On the section and the source. Take a one-dimensional section z(x, t) through a surface made of steps of height h. Slopes are measured from the step-free plane. The background has slope m = tan θ, where θ is the miscut, and descends towards +x. From t = 0 a source at x = 0 emits one pair of steps in each fixed period T, one running downslope and one upslope. Opposite steps annihilate on meeting, and no islands nucleate away from the source. We take t ≫ T and replace the staircase by a continuous profile.

On the constant-speed result. If every step moves at speed v, successive steps from the source lie vT apart, so both flanks have slope p₀ = h/(vT). The hillock is z = p₀(vt − |x|) and the background is z = m(vt − x). For m < p₀ they meet at a distance vt downslope and vt(p₀ − m)/(p₀ + m) upslope. For m ≥ p₀, background steps arrive at a rate mv/h ≥ 1/T. Each upslope step from the source then cancels one of them, its partner takes the vacant place in the downslope train, and no hillock survives.

On where the constant speed enters. It converts the period into a slope. It gives the flank and the background the same speed although their terraces differ in width. It also makes all slopes on the descending side travel together, which keeps the downslope corner sharp. We now drop this one assumption and let neighbouring steps compete for adatoms.

On what replaces it. Let SiHCl₃ supply silicon at F layers per unit time. Adatoms, of coverage n, diffuse with coefficient D and are removed with a lifetime τ, which HCl shortens. Each step holds the coverage at its equilibrium value nₑ on both sides. Diffusion is taken as quasi-static, so on a terrace of width ℓ, with coordinate ξ measured from its middle,

D d²n/dξ² + F − n/τ = 0,

n = Fτ − (Fτ − nₑ) cosh(ξ/λ)/cosh(ℓ/(2λ)), λ = √(Dτ).

Each edge receives D|dn/dξ| = λf tanh(ℓ/(2λ)), where f = F − nₑ/τ is the net supply, taken positive. A step in a train of slope s = h/ℓ collects from two terraces and moves at

v(s) = v₀ tanh y, with v₀ = 2λf and y = ℓ/(2λ) = h/(2λs). (1)

Constant speed is the limit of large y. From here on p₀ means h/(v₀T), and yₚ and yₘ are the values of y on the flank and on the background.

On how a slope travels. If the terrace width varies slowly from step to step, the surface rises at ∂z/∂t = R(s) = s v(s), with s = |∂z/∂x|. Differentiating with respect to x on the descending side gives ∂s/∂t + c ∂s/∂x = 0, where

c(s) = dR/ds = v₀(tanh y − y sech² y). (2)

A given slope therefore travels at c, which is less than the speed of the steps that form it. Now c vanishes at y = 0, and dc/dy = 2v₀ y sech² y tanh y is positive. Hence R increases with s, and steeper slopes travel more slowly.

On the flank slope. The flank, of slope p, must carry away one step per period, so R(p) = h/T. By (1),

yₚ = N tanh yₚ, p = p₀ coth yₚ, with N = v₀T/(2λ) = fT. (3)

N is the net number of layers supplied in one period. Since (tanh y)/y falls from 1 to 0, a positive root requires N > 1, which we add to the premises.

To expand, put εₚ = exp(−2N) and w = exp(−2yₚ). Then coth yₚ = 1 + 2w + 2w² + …, while (3) gives yₚ = N(1 − 2εₚ + …) and so w = εₚ(1 + 4Nεₚ + …). Therefore

p/p₀ = 1 + 2εₚ + (8N + 2)εₚ² + … (4)

The first correction is 2εₚ = 2 exp(−v₀T/λ), and it dominates the next term when (4N + 1)εₚ ≪ 1.

On the suppressing miscut. Background steps arrive at the rate R(m)/h, and the hillock disappears when this reaches 1/T = R(p)/h. Because R is increasing, the criterion remains m ≥ p, with p taken from (3). The suppressing miscut is arctan p, and the constant-speed value arctan p₀ underestimates it. For m < p the apex gains height over the background at the rate

h/T − R(m) = v₀(p₀ − m tanh yₘ) ≈ v₀(p₀ − m + 2mεₘ),

where εₘ = exp(−2yₘ) = exp(−h/(mλ)).

On the upslope edge. The flank z = R(p)t + px meets the background z = R(m)t − mx at x = −ut, with

u = v₀(p₀ − m tanh yₘ)/(p + m). (5)

For p₀ > m, to first order in εₚ and εₘ,

u ≈ v₀ [(p₀ − m)/(p₀ + m)] [1 + 2mεₘ/(p₀ − m) − 2p₀εₚ/(p₀ + m)].

The slower background widens the base, and the steeper flank narrows it. Equation (5) presumes a sharp corner, into which slopes run from both sides. The background slope does so because c(m) > 0, and the flank slope does so provided c(p) > u.

On the downslope edge. Here the shape changes. The gentle slope ahead outruns the steep slope behind, since c(m) > c(p), and the corner opens into a fan in which the slope s sits at x = c(s)t. Its height is z = R(s)t − sx, which by (1) and (2) gives

x = v₀t(tanh y − y sech² y), z = hft sech² y, for yₚ ≤ y ≤ yₘ. (6)

This curve has dz/dx = −s, so it joins the flank and the background tangentially. The straight flank ends at c(p)t and the base ends at c(m)t. To first order,

c(p) ≈ v₀[1 − 2(1 + 2N)εₚ], c(m) ≈ v₀[1 − 2(1 + 2yₘ)εₘ]. (7)

The relative correction to c(p) exceeds the first correction to p by the factor 1 + 2N.

On the action of HCl. At fixed F, D, nₑ and T, a shorter τ lowers both λ and f. Both changes lower v₀ and raise p₀. But λ cancels from N = fT, so the relative correction (4) grows with HCl through the loss of net supply f.

On the size of the correction. Model Si(111) with a miscut of 0.5° by the assumed values h = 0.3 nm, F = 100 s⁻¹, D = 10⁻⁶ cm²/s, nₑ = 10⁻⁵ and T = 0.03 s. Assume τ = 1000 ns with little HCl and τ = 250 ns with added HCl. All figures below belong to this model. The background terraces are 34.4 nm wide.

With little HCl, λ = 10 nm, v₀ = 1800 nm/s and N = 2.70. The suppressing miscut is 0.318° at constant speed and 0.321° from (3), the slope p being higher by 0.96 %. Both angles lie below the actual miscut, so no hillock survives.

With added HCl, λ = 5 nm, v₀ = 600 nm/s and N = 1.80, which give εₚ = 0.0273 and εₘ = 0.00103. Now m < p₀ and a hillock grows. Each line gives the constant-speed value, the value with the first correction, and the value from the unexpanded equations, in that order.

Suppressing miscut: 0.955°, 1.007°, 1.024°.
Rise of the apex over the background: 4.76, 4.77, 4.77 nm/s.
Speed of the upslope edge: 188, 181, 180 nm/s.
Speed of the end of the straight downslope flank: 600, 449, 429 nm/s.
Speed of the downslope edge: 600, 590, 590 nm/s.

The third and fourth lines confirm c(p) > u. The first correction steepens the flank by 5.5 %, the next term of (4) adds 1.2 %, and the unexpanded result is 7.2 %. A miscut of 1° would thus suppress the hillock at constant speed, yet lets it survive when the steps compete. The base shrinks by 4.3 % upslope and by 1.6 % downslope. The largest relative change in the list is the shortening of the straight flank: the outer 27 % of the downslope side becomes the curved foot (6).

The hillock keeps almost the same apex and upslope edge when the steps compete, but its downslope flank falls more steeply and, between c(p) and c(m), bends into a foot that meets the background tangentially. The plot shows the height above the background against x, both divided by t so that the shape is the same at all late times, for added HCl (τ = 250 ns) and a miscut of 0.5°. At constant speed the flank instead runs straight to a sharp corner at x/t = 600 nm/s.

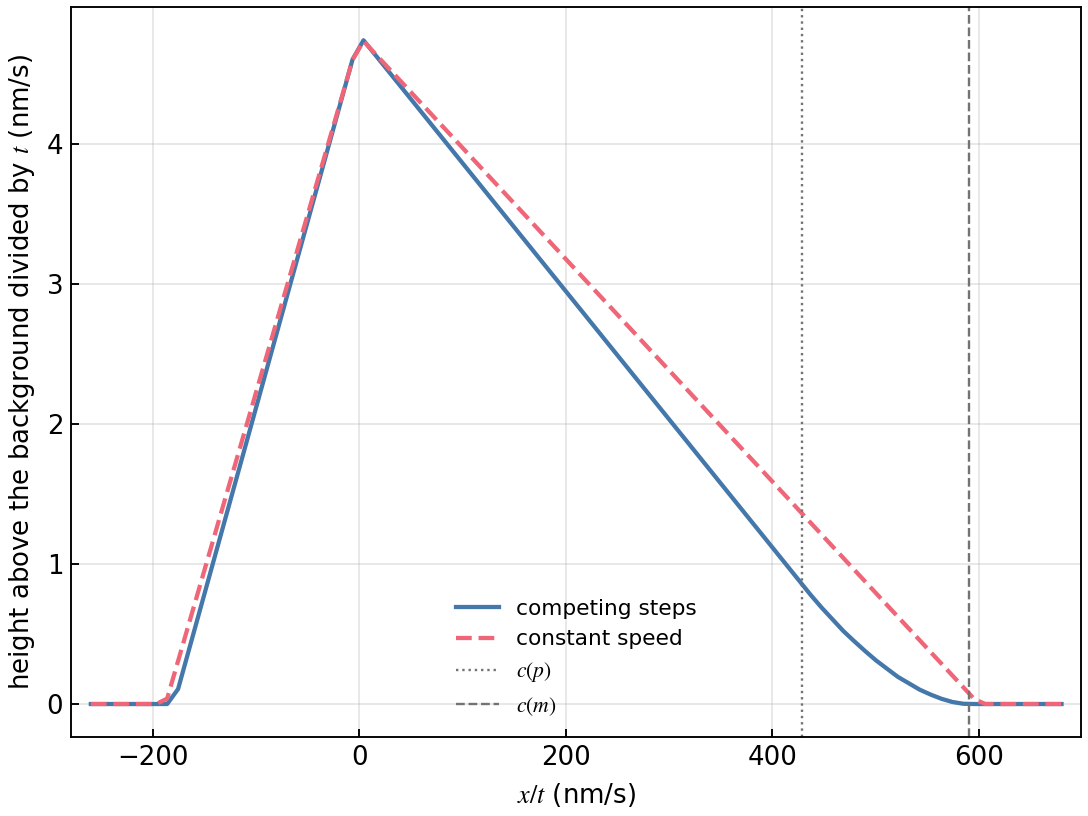

